# Step coverage of a hole fed by two sticking classes

## 1. Model and result

A cylindrical hole of diameter $w$ and depth $L$, with a flat floor, opens in a flat wafer. Its aspect ratio is depth over diameter, $a=L/w$. The height $z$ is measured from the floor, so the mouth lies at $z=L$. A carbon film grows from two model radicals. Class 1 represents C₂H, carries $\nu_1=2$ carbon atoms and has an assumed sticking probability $s_1=1$. Class 2 represents CH₃, carries $\nu_2=1$ carbon atom and has an assumed small sticking probability $s_2=s$, with $0<s<1$.

A flux is a number of molecules per unit area and time. A flux $J$ follows the *cosine law* if it carries $(J/\pi)\cos\alpha\,d\Omega$ in the solid angle $d\Omega$ at the angle $\alpha$ from the surface normal. The quantity $J/\pi$ is its radiance. Both derivations start from four premises.

- **P1. Free flight.** Molecules move in straight lines between surfaces, without gas-phase collisions or reactions, so radiance is constant along a line of flight. The fluxes are steady and bounded, and the shape of the hole is held fixed.
- **P2. Isotropic supply.** Class $i$ arrives on the flat wafer and on the plane of the mouth with a uniform flux $\Gamma_i$ that follows the cosine law.
- **P3. Constant sticking and diffuse re-emission.** At each arrival a molecule is incorporated with probability $s_i$, whatever its direction, its position and the flux of either class. Otherwise it leaves the same point, chemically unchanged, according to the cosine law.
- **P4. Additive growth.** Every incorporated carbon atom adds the same volume $V$ to the film.

Where the arrival fluxes are $J_1$ and $J_2$, the film thickens at the rate

$$g=V\,(\nu_1s_1J_1+\nu_2s_2J_2).$$

On the flat wafer $J_i=\Gamma_i$, so the fraction of the flat-surface growth due to the sticky class is

$$f=\frac{2\Gamma_1}{2\Gamma_1+s\Gamma_2}.\tag{1}$$

By P1 and P3 the classes do not act on each other, and each $J_i$ is proportional to its own supply $\Gamma_i$. Let $T(s_i,a)$ be the ratio $J_i/\Gamma_i$ at the centre of the floor. The bottom-centre coverage $C$ is the growth rate there divided by that on the flat wafer. Dividing term by term gives the superposition rule

$$C=f\,T(1,a)+(1-f)\,T(s,a).\tag{2}$$

The weights in (2) are shares of the flat-surface growth, which differ from shares of the incident flux by the factors $\nu_is_i$.

Define $\phi=a\sqrt{3s}$. The *deep-hole limit* means $a\to\infty$ at fixed $\phi>0$, so that $s=\phi^2/(3a^2)\to0$. Each derivation establishes the two statements

$$T(1,a)=\frac{1}{1+4a^2},\qquad T(s,a)\to\frac{1}{\cosh\phi},\tag{3}$$

the first for every $a$ and the second in the deep-hole limit. Inserted in (2), they give

$$\boxed{C\approx\frac{f}{1+4a^2}+\frac{1-f}{\cosh\!\left(a\sqrt{3s}\right)}}\tag{4}$$

where the sign $\approx$ means that $T(s,a)$ has been replaced by its deep-hole limit. The class index on $J$ and $\Gamma$ is dropped below, since one class is treated at a time.

## 2. First derivation: flux balances

### The sticky class

With $s_1=1$ the walls emit nothing, so the flux at the centre of the floor is the flux that comes straight from the mouth. Consider a ring of the mouth with radius $\rho$ and area $dA=2\pi\rho\,d\rho$. Its distance from the centre of the floor is $\ell=\sqrt{L^2+\rho^2}$. The line of sight makes the same angle with the normals of the mouth and of the floor, with $\cos\alpha=L/\ell$. The ring subtends the solid angle $dA\cos\alpha/\ell^2$ and has the radiance $\Gamma/\pi$, and projection on the floor supplies a second factor $\cos\alpha$. Hence

$$J=\frac{\Gamma}{\pi}\int_0^{w/2}\frac{L^2}{(L^2+\rho^2)^2}\,2\pi\rho\,d\rho=\Gamma\left[1-\frac{L^2}{L^2+w^2/4}\right].$$

With $L=aw$ this becomes

$$T(1,a)=\frac{1}{1+4a^2}.\tag{5}$$

### Axial flow of the low-sticking class

Let $J(z)$ be the arrival flux on the side wall. The wall then emits the flux $E(z)=(1-s)J(z)$. This route closes the transport problem with a further premise.

- **F1. Local gradient.** The net flow through each cross-section equals that in an infinitely long tube whose wall emission is linear in $z$, with the local value $E$ and the local slope $E'$.

Take a point in the cross-section at height $z$. Describe a direction of flight through it by the polar angle $\theta$ from the upward axis and the azimuth $\psi$. Let $b$ be the distance from the point to the wall, measured within the cross-section and opposite to the projected motion. A molecule with this direction left the wall at the height $z-b\cot\theta$, so its radiance is $(E-E'b\cot\theta)/\pi$. The net number of molecules that cross upward per unit time is

$$Q=\int dA\int_0^{2\pi}d\psi\int_0^\pi\frac{E-E'b\cot\theta}{\pi}\cos\theta\,\sin\theta\,d\theta .$$

The term in $E$ vanishes because $\int_0^\pi\cos\theta\sin\theta\,d\theta=0$. The term in $E'$ contains $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$, which leaves

$$Q=-\frac{E'}{2}\int_0^{2\pi}d\psi\int b\,dA .$$

For fixed $\psi$, cut the cross-section into strips parallel to the projected motion. The strip at distance $y$ from the axis has the length $c=2\sqrt{w^2/4-y^2}$. Along it $b$ runs from $0$ to $c$, so the strip contributes $\tfrac12c^2\,dy$, and

$$\int b\,dA=\int_{-w/2}^{w/2}2\left(\frac{w^2}{4}-y^2\right)dy=\frac{w^3}{3}.$$

This value is independent of $\psi$, and therefore

$$Q=-\frac{\pi w^3}{3}\,E'=-\frac{\pi w^3}{3}\,(1-s)\,J'.\tag{6}$$

If a number density $n_g$ is defined by $E=n_g\bar v/4$, with $\bar v$ the mean molecular speed, (6) takes the form of Fick's law, $Q=-(\pi w^2/4)\,D\,n_g'$. Its coefficient is the Knudsen diffusivity $D=w\bar v/3$.

### The diffusion-reaction law

A slice of thickness $dz$ has the wall area $\pi w\,dz$ and removes $sJ$ molecules per unit area and time. In the steady state this loss equals the decrease of the flow across the slice:

$$\frac{dQ}{dz}=-\pi w\,sJ .$$

Substituting (6) gives the diffusion-reaction law

$$J''=k^2J,\qquad k^2=\frac{3s}{(1-s)\,w^2}.\tag{7}$$

The mean speed does not appear in (7), so at given $s$ the profile is independent of the molecular mass and the gas temperature. Two more premises supply the boundary conditions.

- **F2. Uniform floor.** The whole floor receives the flux $J(0)$ that reaches the side wall at its foot.
- **F3. Mouth in balance with the supply.** The side wall at the mouth receives the flat-surface flux, $J(L)=\Gamma$.

By F2 the floor consumes $(\pi w^2/4)\,sJ(0)$ molecules per unit time, and this must equal the downward flow $-Q(0)$. With (6) and (7) the condition reads

$$J'(0)=\frac{3s}{4(1-s)\,w}\,J(0)=\beta k\,J(0),\qquad\beta=\frac{kw}{4}.$$

The solution of (7) that meets it is

$$J(z)=J(0)\,\bigl(\cosh kz+\beta\sinh kz\bigr).$$

Premise F3 fixes $J(0)$. The floor-to-supply ratio of this route, written $T_F$, is thus

$$T_F=\frac{1}{\cosh kL+\beta\sinh kL}.\tag{8}$$

### The deep-hole limit

In terms of $\phi$ and $a$, the two parameters of (8) are

$$kL=\frac{\phi}{\sqrt{1-s}},\qquad\beta=\frac{kL}{4a}.$$

In the deep-hole limit $kL\to\phi$ and $\beta\to0$. Consumption by the floor multiplies $1/\cosh kL$ by the factor $1/(1+\beta\tanh kL)$, which lies between $1/(1+\beta)$ and $1$ and therefore tends to $1$. It follows that

$$T_F\to\frac{1}{\cosh\phi}.$$

Together with (5) and (2), this is the result (4).

The solution can be checked against F3. The mouth admits $\pi w^2\Gamma/4$ molecules per unit time and the hole consumes $-Q(L)$ of them, so the consumed fraction is

$$\eta=\frac43\,(1-s)\,kw\,\frac{\tanh kL+\beta}{1+\beta\tanh kL}.$$

For $\beta\le1$ the last quotient is at most $1$, which gives $\eta\le4kw/3$. Since $kw=kL/a$, the consumed fraction vanishes in the deep-hole limit. The flow leaving the mouth then equals the flow entering it, which is consistent with F3.

## 3. Second derivation: statistics of reversed paths

### One generating function for all sticking classes

Let $u(\mathbf x)=J(\mathbf x)/\Gamma$ at a point $\mathbf x$ of the side wall or floor. A line of sight from $\mathbf x$ either passes through the mouth, where the radiance is $\Gamma/\pi$, or ends at another surface point $\mathbf x'$, where it is $(1-s)J(\mathbf x')/\pi$. The arrival flux is the integral of this radiance with the weight $\cos\alpha\,d\Omega$. Because $\cos\alpha\,d\Omega/\pi$ integrates to $1$ over the hemisphere, it is a probability distribution, and the integral is an average over a random direction:

$$u(\mathbf x)=\langle U\rangle,\qquad U=\begin{cases}1&\text{if the line passes through the mouth,}\\(1-s)\,u(\mathbf x')&\text{if it ends at }\mathbf x'.\end{cases}\tag{9}$$

Equation (9) can be read as a rule for a fictitious walker that retraces molecular paths backward. The walker starts from the centre of the floor in a direction drawn from the cosine law. At each surface hit it draws a new direction from the same law, and it never sticks. Let $N$ be the number of hits after the launch and before the walker leaves through the mouth, and let $p_m$ be the probability that $N=m$.

Substituting (9) into itself follows the walker for one more flight, and each hit brings one factor $1-s$. After $n$ flights,

$$T(s,a)=\sum_{m=0}^{n-1}p_m(1-s)^m+R_n,\qquad0\le R_n\le(1-s)^n\max u .$$

The remainder vanishes as $n\to\infty$, because $u$ is bounded and $s>0$. Thus

$$T(s,a)=\sum_{m=0}^\infty p_m(1-s)^m=\bigl\langle(1-s)^N\bigr\rangle.\tag{10}$$

The probabilities $p_m$ are set by the shape of the hole and do not contain $s$. The two classes in (2) are therefore two values of one generating function. For the sticky class every term with $m\ge1$ vanishes, so $T(1,a)=p_0$.

### Escape on the first flight

Under the cosine law, the probability that the launch angle is less than $\alpha_0$ is

$$\int_0^{\alpha_0}2\sin\alpha\cos\alpha\,d\alpha=\sin^2\alpha_0 .$$

The walker escapes without a hit when its launch angle is less than the angle of the rim, for which $\tan\alpha_0=w/(2L)=1/(2a)$. Hence

$$T(1,a)=p_0=\frac{\tan^2\alpha_0}{1+\tan^2\alpha_0}=\frac{1}{1+4a^2}.\tag{11}$$

### Steps along the side wall

Consider a flight that starts on the side wall of an unbounded tube. Let $\theta$ be its angle from the axis, and let $\chi$, between $-\pi/2$ and $\pi/2$, be the angle between its projection on the cross-section and the inward normal. Then $\cos\alpha=\sin\theta\cos\chi$ and $d\Omega=\sin\theta\,d\theta\,d\chi$. The cosine law separates into two normalised factors:

$$\frac{\cos\alpha\,d\Omega}{\pi}=\left(\frac2\pi\sin^2\theta\,d\theta\right)\left(\frac12\cos\chi\,d\chi\right).\tag{12}$$

The projection of the flight is a chord of length $w\cos\chi$, so the axial step is

$$\Delta=w\cos\chi\,\cot\theta .$$

Its distribution is continuous, and it is symmetric about zero because $\theta\to\pi-\theta$ reverses $\Delta$ and leaves (12) unchanged. Its variance is

$$\sigma^2=w^2\left(\frac2\pi\int_0^\pi\cos^2\theta\,d\theta\right)\left(\frac12\int_{-\pi/2}^{\pi/2}\cos^3\chi\,d\chi\right)=\frac23\,w^2.\tag{13}$$

All points of the side wall are equivalent, and re-emission keeps no memory of the incoming direction. Successive steps $\Delta_1,\Delta_2,\dots$ are therefore independent and identically distributed.

### The floor becomes a reflecting boundary

Keep the floor and continue the side wall upward without end. The walker leaves the real hole on the first flight that ends above $z=L$. A flight that starts on the floor ends on the side wall at some height $H$. To have $H>h$ it must cross a disc of area $\pi w^2/4$ at height $h$, and an element $dA$ of that disc subtends a solid angle of at most $dA/h^2$. From any point of the floor, therefore,

$$\Pr(H>h)\le\frac{w^2}{4h^2}.\tag{14}$$

Let $Z_0,Z_1,\dots$ be the heights of the successive side-wall hits, with $Z_0$ the height reached by the launch flight. If $Z_n+\Delta_{n+1}>0$, that sum is $Z_{n+1}$. Otherwise the walker hits the floor, and $Z_{n+1}$ is the height $H$ of a new flight from the floor.

Compare this with a second walk built from the same steps,

$$W_0=0,\qquad W_{n+1}=\max(W_n+\Delta_{n+1},\,0).$$

With $S_0=0$ and $S_n=\Delta_1+\dots+\Delta_n$, this recursion is solved by

$$W_n=S_n-\min_{0\le j\le n}S_j .$$

The difference $Z_n-W_n$ starts at $Z_0>0$. In a step without a floor hit it remains non-negative and cannot grow. In a step with a floor hit, $W_n+\Delta_{n+1}\le0$ as well, so $W_{n+1}=0$ and the difference is reset to the new $H$. By induction,

$$0\le Z_n-W_n\le H_{\max},\tag{15}$$

where $H_{\max}$ is the greatest height reached so far by a flight from the floor.

Every floor hit makes $W$ zero, which bounds the number of such hits. The event $W_n=0$ means that the $n$ partial sums of the steps, taken in reverse order, are all non-positive. For independent steps with a common continuous and symmetric distribution, the Sparre Andersen theorem gives this event the probability $\binom{2n}{n}4^{-n}$, which is less than $1/\sqrt{\pi n}$. The number $M$ of floor hits in the first $n$ steps thus obeys

$$\langle M\rangle\le\sum_{j=1}^n\frac{1}{\sqrt{\pi j}}\le2\sqrt{\frac n\pi}.\tag{16}$$

Now fix a number $\tau$ and follow the walk for $\tau a^2$ steps. Longer paths have a weight in (10) of at most $e^{-s\tau a^2}=e^{-\tau\phi^2/3}$, which can be made as small as desired by the choice of $\tau$. Within these steps, (16) gives $\langle M\rangle\le2a\sqrt{\tau/\pi}$, with two consequences in the deep-hole limit.

First, the floor hits contribute a factor $(1-s)^M$ to the weight. Its mean differs from $1$ by at most $s\langle M\rangle$, which tends to zero because $s$ falls as $1/a^2$.

Second, for any fixed $\varepsilon>0$, (14) bounds the probability that some flight from the floor rises above $\varepsilon L$:

$$\Pr(H_{\max}>\varepsilon L)\le\frac{1+\langle M\rangle}{4\varepsilon^2a^2}\to0 .$$

By (15), the walks $Z/L$ and $W/L$ then coincide in the limit. The number $N$ in (10) may therefore be replaced by the number of steps that $W$ needs to pass $L$.

### The exit time and its transform

Measure the number of steps by the scaled time

$$t=\frac{n\sigma^2}{L^2}=\frac{2n}{3a^2}.$$

The steps are independent and identically distributed, with zero mean and finite variance. By Donsker's theorem, $S_n/L$ converges to a standard Brownian motion $B(t)$, whose variance is $t$. By Lévy's theorem, $B$ minus its running minimum has the same law as $|B|$. The scaled exit time of the walker therefore converges in distribution to the time $t_*$ at which $B$, started at zero, first leaves the interval $(-1,1)$.

The weight of a path of $n$ steps becomes

$$(1-s)^n=\exp\!\left[\tfrac32a^2t\,\ln(1-s)\right]\to e^{-\phi^2t/2}.$$

This weight is bounded and continuous in $t$, so its average converges as well:

$$T(s,a)\to\bigl\langle e^{-\phi^2t_*/2}\bigr\rangle.\tag{17}$$

To evaluate (17), begin with a single level at distance $x>0$. By the reflection principle, $B$ has reached it by the time $t$ with probability $\operatorname{erfc}(x/\sqrt{2t})$. The time derivative of this probability is the first-passage density, and the mean weight at first passage is

$$q(x)=\int_0^\infty\frac{x}{\sqrt{2\pi t^3}}\,e^{-x^2/(2t)}\,e^{-\phi^2t/2}\,dt=e^{-x\phi}.\tag{18}$$

The last equality is the integral $\int_0^\infty t^{-3/2}e^{-\mu/t-\lambda t}\,dt=\sqrt{\pi/\mu}\;e^{-2\sqrt{\mu\lambda}}$ with $\mu=x^2/2$ and $\lambda=\phi^2/2$.

Let $Y$ be the contribution to the average (17) from paths that leave the interval at $+1$. By symmetry the paths that leave at $-1$ contribute the same amount. A path on its way to $+1$ either arrives before touching $-1$, or touches $-1$ first and must then cover a distance $2$. By the strong Markov property the second stage is independent of the first, so their mean weights multiply:

$$q(1)=Y+Y\,q(2).$$

Solving for $Y$ and adding the two ends gives

$$T(s,a)\to2Y=\frac{2e^{-\phi}}{1+e^{-2\phi}}=\frac{1}{\cosh\phi}.\tag{19}$$

Equations (11) and (19), inserted in (2), give the result (4) a second time.

## 4. What each route assumes

### Shared premises

Both routes rest on P1 to P4 and on the cylindrical shape. The superposition rule (2) uses the absence of gas-phase reactions, sticking probabilities that are independent of the fluxes, and additive growth. The sticky term uses straight flight, the cosine distribution of the supply and $s_1=1$. It needs no re-emission law and no condition on $a$. The low-sticking term uses diffuse re-emission and the deep-hole limit. Because the shape is held fixed, $C$ is a ratio of growth rates for the given $w$ and $L$.

### The flux-balance route

The first route adds F1, F2 and F3. Premise F1 replaces the exchange of molecules between distant parts of the wall by a local gradient law, and applies that law up to both ends of the hole. Premise F2 identifies the flux at the centre of the floor with that at the foot of the wall. Premise F3 prescribes the flux at the mouth. The vanishing of $\eta$ shows that the solution is consistent with F3, but the three premises remain inputs of this route.

With them the route yields the whole side-wall profile $J(z)$ and the expression (8) at finite $a$. The factors $1-s$ and $\beta$ in that expression are results of the model closed by F1 to F3.

### The reversed-path route

The second route adds no physical premise to P1 to P4. Its representation (10) holds for every $a$ and every sticking probability. The passage to (19) uses limit theorems whose conditions follow from the geometry and the cosine law: the steps are independent, identically distributed, continuous and symmetric, and their variance (13) is finite. The reflecting floor is derived from (14) to (16), and the condition at the mouth is contained in (9). The route yields $1/\cosh\phi$ as a limit and supplies no correction term at finite $a$.

| Element | Flux balances | Reversed paths |
|---|---|---|
| Sticky class | integral over the mouth | probability of no hit |
| Axial transport | gradient law, by F1 | sum of independent steps |
| Geometric input | $\int b\,dA=w^3/3$ | $\sigma^2=2w^2/3$ |
| Floor | uniform sink, by F2 | reflecting in the limit, derived |
| Mouth | $J(L)=\Gamma$, by F3 | end of the path |

The two geometric inputs express the same diffusivity. A flight from the side wall has the length $w\cos\chi/\sin\theta$, whose average over (12) is $w$. At the speed $\bar v$ a step therefore takes the mean time $w/\bar v$. The walk then has the diffusivity $\sigma^2\bar v/(2w)=w\bar v/3$, which is the coefficient $D$ found from (6).

### Consequences for the range of validity

Every term of (10) is non-negative, and the $p_m$ sum to at most $1$. For every $a$ and $s$, therefore,

$$\frac{1}{1+4a^2}\le T(s,a)\le1.\tag{20}$$

The upper bound gives $C\le1-f+f/(1+4a^2)$. At fixed $f$, no reduction of $s$ can lift the coverage above this value, which tends to $1-f$ as $a$ grows.

The lower bound restricts the use of (4). At fixed $s$, the function $1/\cosh(a\sqrt{3s})$ falls exponentially with $a$, whereas the bound falls as $1/a^2$. The function violates (20) beyond the positive root $a_\times$ of

$$\cosh\!\left(a_\times\sqrt{3s}\right)=1+4a_\times^2 .$$

The second statement of (3) thus holds at fixed $\phi$ and cannot be carried over to $a\to\infty$ at fixed $s$.

## 5. Values for the model radicals

Take an assumed sticking probability $s=$ 0.001 for the model CH₃ and an assumed supply ratio $\Gamma_1/\Gamma_2=$ 0.0002. By (1), the model C₂H provides the fraction $f=$ 0.286 of the flat-surface growth. The table lists the two terms of (4) and their sum. Its last column is the coverage obtained when (8) is used for the low-sticking class.

| $a$ | $\phi$ | $f/(1+4a^2)$ | $(1-f)/\cosh\phi$ | $C$ from (4) | $C$ with (8) |
|---|---|---|---|---|---|
| 10 | 0.548 | 7.13 × 10⁻⁴ | 0.619 | 0.620 | 0.616 |
| 20 | 1.10 | 1.78 × 10⁻⁴ | 0.430 | 0.430 | 0.425 |
| 40 | 2.19 | 4.46 × 10⁻⁵ | 0.158 | 0.158 | 0.156 |
| 80 | 4.38 | 1.12 × 10⁻⁵ | 0.0179 | 0.0179 | 0.0176 |

At $a=$ 20, (4) attributes 0.0415 % of the growth at the centre of the floor to the sticky radical, against 28.6 % on the flat wafer. At this aspect ratio the sticky term is smaller than the difference between the last two columns, which is 0.0048.

According to (4), the coverage falls to one half at $a=$ 16.4. With the low-sticking radical alone ($f=0$) it does so at the larger value $a=\operatorname{arcosh}(2)/\sqrt{3s}=$ 24.0. Both values, and all the tabulated aspect ratios, lie below the root $a_\times=$ 238 at which the limiting form would violate (20).

Which radical coats the floor as the hole deepens, and where must (4) fail? The plot shows (4) and its two terms against $a$ for $s=$ 0.001 and $f=$ 0.286, together with the lower bound $1/(1+4a^2)$ that (2) and (20) place on $C$. The low-sticking term supplies almost all of the coverage over the tabulated range, but it falls exponentially while the sticky term falls only as $1/a^2$, and beyond $a_\times=$ 238 their sum drops below the bound, so (4) cannot hold there.

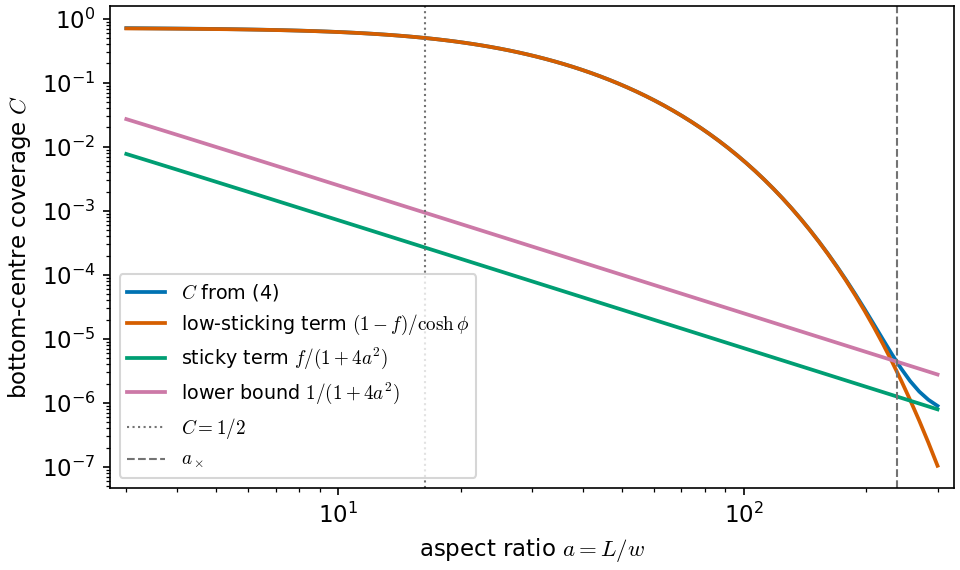

